\section*{Normal modes and radius of gyration of the free ring polymer}

\subsection*{Premises and conventions}

A free, nonrelativistic particle of mass $m$ is in thermal equilibrium at temperature $T$, with $\beta=1/(k_{\mathrm B}T)$. It moves in unbounded space and takes part in no exchange with other particles. The Cartesian directions are independent, so one coordinate $x$ with $\hat H=\hat p^2/(2m)$ is treated first. Its ring polymer consists of $P\ge 2$ beads $x_0,\dots,x_{P-1}$, with indices taken modulo $P$. We write
\begin{equation}\label{eq:defs}
\beta_P=\frac{\beta}{P},\qquad \omega_P=\frac{P}{\beta\hbar},\qquad \ell^2=\frac{\beta\hbar^2}{m},
\end{equation}
where the subscript $P$ is a label and not a mode index. The beads carry the statistical weight $e^{-\beta_P U}$, with the spring energy
\begin{equation}\label{eq:U}
U=\frac12 m\omega_P^2\sum_{j=0}^{P-1}(x_{j+1}-x_j)^2 .
\end{equation}
All frequencies are angular frequencies. They refer to the classical Hamiltonian
\begin{equation}\label{eq:HP}
H_P=\sum_{j=0}^{P-1}\frac{p_j^2}{2m}+U ,
\end{equation}
in which every bead is given the mass $m$. The centroid and the squared spread about it are
\begin{equation}\label{eq:centroid}
x_c=\frac1P\sum_{j=0}^{P-1}x_j,\qquad r^2=\frac1P\sum_{j=0}^{P-1}(x_j-x_c)^2 .
\end{equation}
Angle brackets denote the average with the weight $e^{-\beta_P U}$ at fixed centroid. In three dimensions $R^2=r_x^2+r_y^2+r_z^2$, and the radius of gyration is $R_g=\langle R^2\rangle^{1/2}$.

\subsection*{Statement}

A discrete Fourier transform diagonalises the spring energy. The normal-mode frequencies are
\begin{equation}\label{eq:wk}
\omega_k=2\omega_P\sin\frac{k\pi}{P},\qquad k=0,1,\dots,P-1 .
\end{equation}
The mode $k=0$ is the centroid, and the modes $k$ and $P-k$ are degenerate. At fixed $k$, both members of this pair tend to the Matsubara frequency $\nu_k$:
\begin{equation}\label{eq:mats}
\lim_{P\to\infty}\omega_k=\lim_{P\to\infty}\omega_{P-k}=\nu_k=\frac{2\pi k}{\beta\hbar}.
\end{equation}
For every $P\ge2$ the mean square spread per Cartesian direction and the squared radius of gyration in three dimensions are
\begin{equation}\label{eq:main}
\langle r^2\rangle=\frac{\beta\hbar^2}{12m}\left(1-\frac1{P^2}\right),\qquad
R_g^2=\frac{\beta\hbar^2}{4m}\left(1-\frac1{P^2}\right).
\end{equation}

\subsection*{Problem 1. The weight of the ring}

Let $\rho(x,x';\beta)=\langle x|e^{-\beta\hat H}|x'\rangle$. Show that for every $P\ge2$
\begin{equation}\label{eq:ring}
\rho(x_0,x_0;\beta)=\left(\frac{P}{2\pi\ell^2}\right)^{P/2}\int dx_1\cdots dx_{P-1}\,e^{-\beta_P U}=\frac1\Lambda ,
\end{equation}
where $\Lambda=\sqrt{2\pi}\,\ell$ is the thermal wavelength. Show also that a function of the bead differences has the same average at fixed $x_0$ as at fixed $x_c$.

\textbf{Solution.} Inserting momentum eigenstates gives a Gaussian integral,
\begin{equation}\label{eq:rho}
\begin{aligned}
\rho(x,x';\beta)&=\int\frac{dp}{2\pi\hbar}\,e^{ip(x-x')/\hbar-\beta p^2/(2m)}\\
&=\left(\frac{m}{2\pi\beta\hbar^2}\right)^{1/2}\exp\left[-\frac{m(x-x')^2}{2\beta\hbar^2}\right].
\end{aligned}
\end{equation}
Its diagonal value is $1/\Lambda$, the partition function per unit length. Now write $e^{-\beta\hat H}=(e^{-\beta_P\hat H})^P$ and insert $P-1$ complete sets of position states:
\begin{equation}\label{eq:chain}
\rho(x_0,x_0;\beta)=\int dx_1\cdots dx_{P-1}\prod_{j=0}^{P-1}\rho(x_j,x_{j+1};\beta_P),\qquad x_P=x_0 .
\end{equation}
By \eqref{eq:rho}, each factor has the prefactor $[P/(2\pi\ell^2)]^{1/2}$. The coefficient of $-(x_{j+1}-x_j)^2$ in its exponent is
\begin{equation}\label{eq:coef}
\frac{m}{2\beta_P\hbar^2}=\frac12\beta_P m\omega_P^2=\frac{P}{2\ell^2}.
\end{equation}
The exponents therefore add up to $-\beta_P U$, which proves \eqref{eq:ring}.

The energy $U$ depends on the differences $y_j=x_j-x_0$, $j=1,\dots,P-1$, and is unchanged when the whole ring is translated. Since $x_c=x_0+P^{-1}\sum_j y_j$, the change of variables from $(x_0,y)$ to $(x_c,y)$ has unit Jacobian. Fixing either $x_0$ or $x_c$ thus leaves the same distribution of the $y_j$.

\subsection*{Problem 2. Diagonalising the spring matrix}

Write $U=\frac12m\omega_P^2\,\mathbf x^{\mathsf T}A\,\mathbf x$ with a symmetric matrix $A$. Show that its eigenvalues are
\begin{equation}\label{eq:lambda}
\lambda_k=4\sin^2\frac{k\pi}{P},\qquad k=0,\dots,P-1 ,
\end{equation}
construct real normal coordinates, and prove \eqref{eq:wk}.

\textbf{Solution.} Let $S$ be the cyclic shift, $(S\mathbf x)_j=x_{j+1}$, and $I$ the unit matrix. The sum in \eqref{eq:U} is the squared length of $(S-I)\mathbf x$. Because $S$ is orthogonal,
\begin{equation}
A=(S-I)^{\mathsf T}(S-I)=2I-S-S^{-1}.
\end{equation}
Define the Fourier vectors
\begin{equation}
v^{(k)}_j=\frac{e^{ij\theta_k}}{\sqrt P},\qquad \theta_k=\frac{2\pi k}{P}.
\end{equation}
They respect the ring closure, since $e^{iP\theta_k}=1$. They are orthonormal, because for integer $n$ the geometric sum
\begin{equation}\label{eq:geom}
\sum_{j=0}^{P-1}e^{2\pi ijn/P}
\end{equation}
equals $P$ when $n$ is a multiple of $P$ and vanishes otherwise. The shift acts as $Sv^{(k)}=e^{i\theta_k}v^{(k)}$, so
\begin{equation}
Av^{(k)}=(2-2\cos\theta_k)\,v^{(k)}=4\sin^2\frac{k\pi}{P}\;v^{(k)} .
\end{equation}
This is \eqref{eq:lambda}. The eigenvalue $\lambda_0$ is zero, all others are positive, and $\lambda_{P-k}=\lambda_k$.

As $A$ and $\lambda_k$ are real, the sum of the real and imaginary parts of $v^{(k)}$ obeys the same eigenvalue equation. These sums form the columns of the real matrix
\begin{equation}
C_{jk}=\frac{\cos j\theta_k+\sin j\theta_k}{\sqrt P}.
\end{equation}
The identity $(\cos a+\sin a)(\cos b+\sin b)=\cos(a-b)+\sin(a+b)$ and the sum \eqref{eq:geom} give $\sum_jC_{jk}C_{jk'}=\delta_{kk'}$. Hence $C$ is orthogonal, for even and for odd $P$. The transformation
\begin{equation}
q_k=\sum_{j=0}^{P-1}C_{jk}x_j,\qquad \tilde p_k=\sum_{j=0}^{P-1}C_{jk}p_j
\end{equation}
is then canonical and preserves sums of squares. It turns \eqref{eq:HP} into
\begin{equation}\label{eq:modes}
H_P=\sum_{k=0}^{P-1}\left(\frac{\tilde p_k^2}{2m}+\frac12m\omega_P^2\lambda_kq_k^2\right).
\end{equation}
Each mode obeys $\ddot q_k=-\omega_P^2\lambda_kq_k$, so $\omega_k=\omega_P\sqrt{\lambda_k}$. The sine is nonnegative for $0\le k\le P-1$, and \eqref{eq:wk} follows.

The column $k=0$ is constant, which gives $q_0=\sqrt P\,x_c$: the centroid feels no spring force. The other $P-1$ modes, called internal modes, describe the shape of the ring:
\begin{equation}\label{eq:parseval}
x_j-x_c=\sum_{k=1}^{P-1}C_{jk}q_k,\qquad r^2=\frac1P\sum_{k=1}^{P-1}q_k^2 .
\end{equation}

\subsection*{Problem 3. The Matsubara limit}

Show that for $1\le k\le P/2$
\begin{equation}\label{eq:bound}
0<1-\frac{\omega_k}{\nu_k}<\frac{\pi^2k^2}{6P^2},\qquad \frac{\omega_k}{\nu_k}\ge\frac2\pi .
\end{equation}
Deduce \eqref{eq:mats}, and decide whether $\omega_k/\nu_k$ tends to 1 uniformly in $k$.

\textbf{Solution.} Put $z=k\pi/P$. Then $\nu_k=2\omega_Pz$, and
\begin{equation}\label{eq:sinc}
\frac{\omega_k}{\nu_k}=\frac{\sin z}{z}.
\end{equation}
The inequalities $z-z^3/6<\sin z<z$ for $z>0$ give the first part of \eqref{eq:bound}. On $0\le z\le\pi/2$ the sine is concave and lies on or above its chord $2z/\pi$, which gives the second part.

At fixed $k$ the upper bound vanishes as $P^{-2}$, so $\omega_k$ approaches $\nu_k$ from below. Together with $\omega_{P-k}=\omega_k$ this proves \eqref{eq:mats}. To identify the limiting modes, assign to bead $j$ the imaginary time $\tau_j=j\beta\hbar/P$. The vectors $v^{(k)}$ and $v^{(P-k)}$ are then proportional to $e^{i\nu_k\tau_j}$ and $e^{-i\nu_k\tau_j}$. They are samples of the two Fourier waves of frequency $\nu_k$ on a path of period $\beta\hbar$.

The convergence is not uniform. For even $P$ the highest mode, $k=P/2$, has the frequency $2\omega_P$, while $\nu_{P/2}=\pi\omega_P$. Their ratio stays at $2/\pi$ however large $P$ is.

\subsection*{Problem 4. A product and two sums over the spectrum}

Prove that
\begin{equation}\label{eq:prod}
\prod_{k=1}^{P-1}\lambda_k=P^2
\end{equation}
and that
\begin{equation}\label{eq:sums}
\sigma_1=\sum_{k=1}^{P-1}\frac1{\lambda_k}=\frac{P^2-1}{12},\qquad
\sigma_2=\sum_{k=1}^{P-1}\frac1{\lambda_k^2}=\frac{(P^2-1)(P^2+11)}{720}.
\end{equation}

\textbf{Solution.} All three follow from $\det(A+sI)$. Set $s=2\cosh u-2=4\sinh^2(u/2)$ with $u>0$. Each factor of the determinant splits as
\begin{equation}
\lambda_k+s=2\cosh u-2\cos\theta_k=e^{u}\left(1-e^{-u}e^{i\theta_k}\right)\left(1-e^{-u}e^{-i\theta_k}\right).
\end{equation}
The polynomials $\prod_{k=0}^{P-1}(1-we^{\pm i\theta_k})$ and $1-w^P$ in $w$ have the same degree, the same $P$ roots and the same value at $w=0$, so they are equal. With $w=e^{-u}$,
\begin{equation}
\det(A+sI)=e^{Pu}\left(1-e^{-Pu}\right)^2=4\sinh^2\frac{Pu}{2}.
\end{equation}
Dividing by the factor with $k=0$, which is $s$, leaves
\begin{equation}\label{eq:gen}
\prod_{k=1}^{P-1}(\lambda_k+s)=\frac{\sinh^2(Pu/2)}{\sinh^2(u/2)} .
\end{equation}
The limit $u\to0$ gives \eqref{eq:prod}. Next divide \eqref{eq:gen} by \eqref{eq:prod} and take the logarithm:
\begin{equation}
\sum_{k=1}^{P-1}\ln\left(1+\frac{s}{\lambda_k}\right)=2\ln\frac{\sinh(Pu/2)}{P\sinh(u/2)} .
\end{equation}
On the left expand the logarithm and use $s=u^2+u^4/12+O(u^6)$. On the right use $\ln(\sinh z/z)=z^2/6-z^4/180+O(z^6)$. Through fourth order in $u$,
\begin{equation}
\sigma_1u^2+\left(\frac{\sigma_1}{12}-\frac{\sigma_2}{2}\right)u^4=\frac{P^2-1}{12}\,u^2-\frac{P^4-1}{1440}\,u^4 .
\end{equation}
The terms in $u^2$ give $\sigma_1$. The terms in $u^4$ give $\sigma_2=(P^2-1)/72+(P^4-1)/720$, which factorises into the form in \eqref{eq:sums}.

\subsection*{Problem 5. The radius of gyration and its fluctuation}

Find the distribution of the internal modes and confirm that it reproduces the normalisation \eqref{eq:ring}. Prove \eqref{eq:main}, and show that the variance of $R^2$ over the ensemble of rings obeys
\begin{equation}\label{eq:var}
\frac{\mathrm{Var}(R^2)}{\langle R^2\rangle^2}=\frac{2}{15}\,\frac{P^2+11}{P^2-1}.
\end{equation}

\textbf{Solution.} By \eqref{eq:coef} and \eqref{eq:modes} the weight factorises:
\begin{equation}
e^{-\beta_PU}=\prod_{k=1}^{P-1}\exp\left(-\frac{P\lambda_kq_k^2}{2\ell^2}\right).
\end{equation}
The internal modes are therefore independent Gaussian variables with zero mean and variance
\begin{equation}\label{eq:qq}
\langle q_k^2\rangle=\frac{\ell^2}{P\lambda_k}=\frac{1}{\beta_Pm\omega_k^2}.
\end{equation}
Since $C$ is orthogonal and $q_0=\sqrt P\,x_c$, the volume element is $\sqrt P\,dx_c\,dq_1\cdots dq_{P-1}$. With \eqref{eq:prod}, the integral in \eqref{eq:ring} times its prefactor becomes
\begin{equation}
\left(\frac{P}{2\pi\ell^2}\right)^{P/2}\sqrt P\,\prod_{k=1}^{P-1}\left(\frac{2\pi\ell^2}{P\lambda_k}\right)^{1/2}
=\left(\frac{P}{2\pi\ell^2}\right)^{1/2}\frac{\sqrt P}{P}=\frac1\Lambda ,
\end{equation}
as required.

Averaging \eqref{eq:parseval} with \eqref{eq:qq} and inserting $\sigma_1$ gives
\begin{equation}\label{eq:r2}
\langle r^2\rangle=\sum_{k=1}^{P-1}\frac{1}{\beta m\omega_k^2}=\frac{\ell^2\sigma_1}{P^2}=\frac{\ell^2}{12}\left(1-\frac1{P^2}\right).
\end{equation}
The three directions contribute equally, so $R_g^2=3\langle r^2\rangle$. This proves \eqref{eq:main}. In the limit of many beads,
\begin{equation}\label{eq:Rinf}
R_\infty=\lim_{P\to\infty}R_g=\frac\ell2=\frac{\Lambda}{\sqrt{8\pi}},\qquad \frac{R_g}{R_\infty}=\sqrt{1-\frac1{P^2}} .
\end{equation}
The radius scales as $(mT)^{-1/2}$, and the ratio $R_g/R_\infty$ is independent of mass and temperature.

A Gaussian variable of zero mean has $\langle q^4\rangle=3\langle q^2\rangle^2$, so $\mathrm{Var}(q_k^2)=2\langle q_k^2\rangle^2$. The variances of independent terms add, whence
\begin{equation}
\mathrm{Var}(r^2)=\frac{2\ell^4\sigma_2}{P^4},\qquad
\frac{\mathrm{Var}(r^2)}{\langle r^2\rangle^2}=\frac{2\sigma_2}{\sigma_1^2}=\frac25\,\frac{P^2+11}{P^2-1}.
\end{equation}
Summing over three independent directions triples both the mean and the variance. The relative variance is thus divided by 3, which gives \eqref{eq:var}. It tends to $2/15$, so the size of an individual ring keeps fluctuating as $P\to\infty$.

\subsection*{Problem 6. Distances between beads}

Without using normal modes, show that two beads $n$ steps apart satisfy
\begin{equation}\label{eq:bridge}
\left\langle(x_{j+n}-x_j)^2\right\rangle=\ell^2\,\frac nP\left(1-\frac nP\right),\qquad 0\le n\le P ,
\end{equation}
and derive \eqref{eq:main} a second time from this relation.

\textbf{Solution.} For $n=0$ and $n=P$ both sides vanish. For the other values, cyclic symmetry allows the choice $j=0$, and Problem 1 allows fixing $x_0=0$. Integrate the product in \eqref{eq:chain} over all remaining beads except $x_n=y$. The two arcs of the ring contract to two density matrices, so the probability density of $y$ is proportional to
\begin{equation}
\rho(0,y;n\beta_P)\,\rho\bigl(y,0;(P-n)\beta_P\bigr)\propto
\exp\left[-\frac{y^2}{2\ell^2}\left(\frac Pn+\frac P{P-n}\right)\right].
\end{equation}
This Gaussian has the variance $\ell^2n(P-n)/P^2$, which is \eqref{eq:bridge}.

Expanding the squares in \eqref{eq:centroid} shows that the spread can be written through pair distances:
\begin{equation}
r^2=\frac1{2P^2}\sum_{j=0}^{P-1}\sum_{n=0}^{P-1}(x_{j+n}-x_j)^2 .
\end{equation}
Each $j$ contributes the same average, and $\sum_{n=0}^{P-1}n(P-n)=P(P^2-1)/6$. Hence
\begin{equation}
\langle r^2\rangle=\frac{\ell^2}{2P^3}\sum_{n=0}^{P-1}n(P-n)=\frac{\ell^2}{12}\left(1-\frac1{P^2}\right),
\end{equation}
in agreement with \eqref{eq:r2}.

The right side of \eqref{eq:bridge} depends on $n$ and $P$ through the fraction $t=n/P$ alone. The last sum is the trapezoidal rule with $P$ intervals for $\frac12\ell^2\int_0^1t(1-t)\,dt=\ell^2/12$, and the term $-\ell^2/(12P^2)$ is the error of that rule. In three dimensions the root mean square distance $b$ of neighbouring beads and, for even $P$, the root mean square distance $d$ of opposite beads are
\begin{equation}\label{eq:bd}
b=\frac{\sqrt{3(P-1)}}{P}\,\ell,\qquad d=\frac{\sqrt3}{2}\,\ell .
\end{equation}
Thus $b$ shrinks as $P^{-1/2}$ for large $P$, while $d$ is independent of $P$.

\subsection*{Problem 7. The share of each Matsubara mode}

Show that for $P\to\infty$ the lowest $K$ pairs of internal modes carry the fraction
\begin{equation}\label{eq:fK}
f_K=\frac6{\pi^2}\sum_{k=1}^K\frac1{k^2}
\end{equation}
of the mean square spread, and that
\begin{equation}\label{eq:tail}
\frac{6}{\pi^2(K+1)}<1-f_K<\frac{6}{\pi^2K}.
\end{equation}
Compare this with the ring that has the same number of internal modes, for which $(P-1)/2=K$.

\textbf{Solution.} Group the terms $k$ and $P-k$ of \eqref{eq:r2} for $1\le k\le P/2$; for even $P$ the last group has a single member. At fixed $k$ a pair contributes, in the limit,
\begin{equation}
\frac{2}{\beta m\nu_k^2}=\frac{\ell^2}{2\pi^2k^2}.
\end{equation}
By the second inequality in \eqref{eq:bound}, each group is at most $\ell^2/(8k^2)$ for every $P$. This bound is summable, so the dominated convergence theorem allows the limit to be taken term by term:
\begin{equation}
\lim_{P\to\infty}\langle r^2\rangle=\frac{\ell^2}{2\pi^2}\sum_{k=1}^\infty\frac1{k^2}=\frac{\ell^2}{12}.
\end{equation}
Here Euler's sum $\sum_k k^{-2}=\pi^2/6$ was used, and the value agrees with \eqref{eq:main}. Dividing the first $K$ terms by the total gives \eqref{eq:fK}. Because $k^{-2}$ decreases, the remainder $\sum_{k>K}k^{-2}$ lies between the integrals of $k^{-2}$ from $K+1$ and from $K$ to infinity. These equal $1/(K+1)$ and $1/K$, which proves \eqref{eq:tail}.

The Matsubara series cut after $K$ pairs therefore misses a fraction of order $1/K$. By \eqref{eq:main}, the ring with $(P-1)/2=K$ misses the fraction $1/P^2$, of order $1/K^2$. The ring comes closer to the limit because each of its $K$ pairs has $\omega_k<\nu_k$ and so contributes more than the corresponding Matsubara pair.

\subsection*{Problem 8. The centre of mass of H$_2$ at 20 K}

Consider an isolated H$_2$ molecule of mass $m=2.016$ amu at $T=20$ K, in space free of fields and walls.

(a) Find the thermal wavelength, the first Matsubara frequency and the limiting radius of gyration of its centre of mass.

(b) Tabulate $\omega_1$, $\langle r^2\rangle$, $R_g$ and $b$ for $P=2$, 4, 8, 16 and 32.

(c) For a relative tolerance $\delta=0.01$, find the smallest $P$ that brings $R_g$ within $\delta$ of $R_\infty$ and the smallest $P$ that brings $\omega_1$ within $\delta$ of $\nu_1$. Find also the number of pairs that the cut Matsubara series needs to give the radius within $\delta$.

(d) Describe the spectrum and the size of the ring with $P=16$.

\textbf{Solution.} Without an external potential, the molecular Hamiltonian is the kinetic energy of the centre of mass, with the total mass $m$, plus an internal part that commutes with it. The density operator factorises, and the centre of mass is a free particle in the sense of the premises. Rotation and vibration therefore do not enter its ring polymer.

(a) The length and frequency scales are
\begin{equation}
\ell^2=1.203\ \text{\AA}^2,\qquad \frac1{\beta\hbar}=2.618\ \mathrm{ps}^{-1}.
\end{equation}
They give $\Lambda=2.75$~\AA{} and $\nu_1=16.45\ \mathrm{ps}^{-1}$, which corresponds to $\hbar\nu_1=2\pi k_{\mathrm B}T=10.8$ meV. For $P\to\infty$ the mean square spread per direction is $\ell^2/12=0.1003$~\AA$^2$, with the square root 0.317~\AA. By \eqref{eq:Rinf},
\begin{equation}
R_\infty=0.5484\ \text{\AA}.
\end{equation}

(b) Equations \eqref{eq:wk}, \eqref{eq:main} and \eqref{eq:bd} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$P$ & $\omega_1$ (ps$^{-1}$) & $\langle r^2\rangle$ (\AA$^2$) & $R_g$ (\AA) & $b$ (\AA)\\
\hline
2 & 10.47 & 0.0752 & 0.4750 & 0.950\\
4 & 14.81 & 0.0940 & 0.5310 & 0.823\\
8 & 16.03 & 0.0987 & 0.5441 & 0.628\\
16 & 16.35 & 0.0999 & 0.5474 & 0.460\\
32 & 16.43 & 0.1002 & 0.5482 & 0.331\\
$\infty$ & 16.45 & 0.1003 & 0.5484 & 0\\
\hline
\end{tabular}
\end{center}

(c) Put $\epsilon=1-(1-\delta)^2=0.0199$. By \eqref{eq:Rinf}, the condition $R_g\ge(1-\delta)R_\infty$ is equivalent to $P\ge\epsilon^{-1/2}=7.09$. The smallest such bead number is $P=8$.

For the frequency, \eqref{eq:bound} shows that $P\ge\pi/\sqrt{6\delta}=12.8$ is sufficient, which is met by $P=13$. With one bead fewer, \eqref{eq:sinc} gives $\omega_1/\nu_1=0.9886$, which is below $1-\delta$. Since $\sin z/z$ decreases on $0<z\le\pi/2$, all smaller rings fail too, and $P=13$ is the minimum.

The cut Matsubara series gives the radius $R_\infty\sqrt{f_K}$, so it needs $1-f_K\le\epsilon$. By \eqref{eq:tail}, $K\ge6/(\pi^2\epsilon)=30.5$ is sufficient, which is met by $K=31$. Evaluating \eqref{eq:fK} with one pair fewer gives $1-f_K=0.01993$, which exceeds $\epsilon$. The series thus needs 62 internal modes, where the ring needs 7. None of these counts depends on $m$ or $T$.

The errors of the ring's radius and of its lowest frequency fall as the inverse square of $P$, while the error of the radius from the cut Matsubara series falls only inversely with $P$ and reaches the tolerance $\delta=0.01$ much later. The figure shows these three relative errors on logarithmic axes, with $P$ drawn as a continuous variable and the series cut at the same number of internal modes as the ring has.

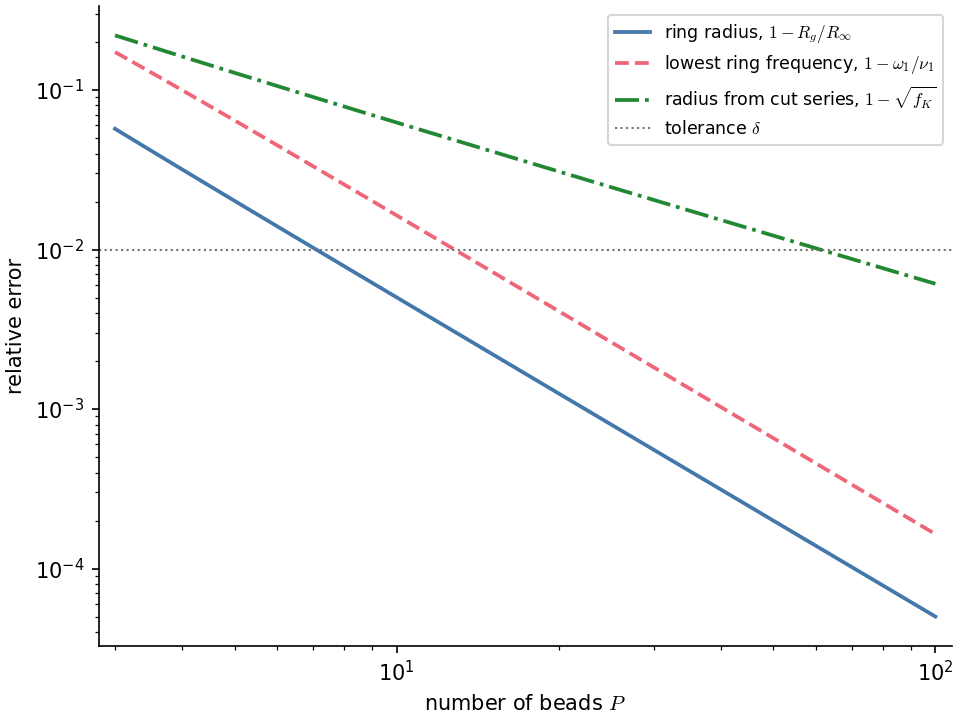

(d) The ring with $P=16$ meets both tolerances. Its spring frequency is $\omega_P=41.9\ \mathrm{ps}^{-1}$. The internal frequencies run from $\omega_1=16.3\ \mathrm{ps}^{-1}$ to $2\omega_P=83.8\ \mathrm{ps}^{-1}$, and the Matsubara frequency with the index of the highest mode is $\pi\omega_P=132\ \mathrm{ps}^{-1}$. By \eqref{eq:r2} the lowest pair carries the fraction $2/(\lambda_1\sigma_1)=0.618$ of the mean square spread, compared with $f_1=0.608$ for $P\to\infty$.

Opposite beads are a root mean square distance $d=0.950$~\AA{} apart. By \eqref{eq:var}, the standard deviation of $R^2$ is 0.374 times its mean. The mean square spread per direction and the radius of gyration of the H$_2$ centre of mass at 20 K, represented by 16 beads, are
\begin{equation}
\langle r^2\rangle=0.0999\ \text{\AA}^2,\qquad R_g=0.5474\ \text{\AA}.
\end{equation}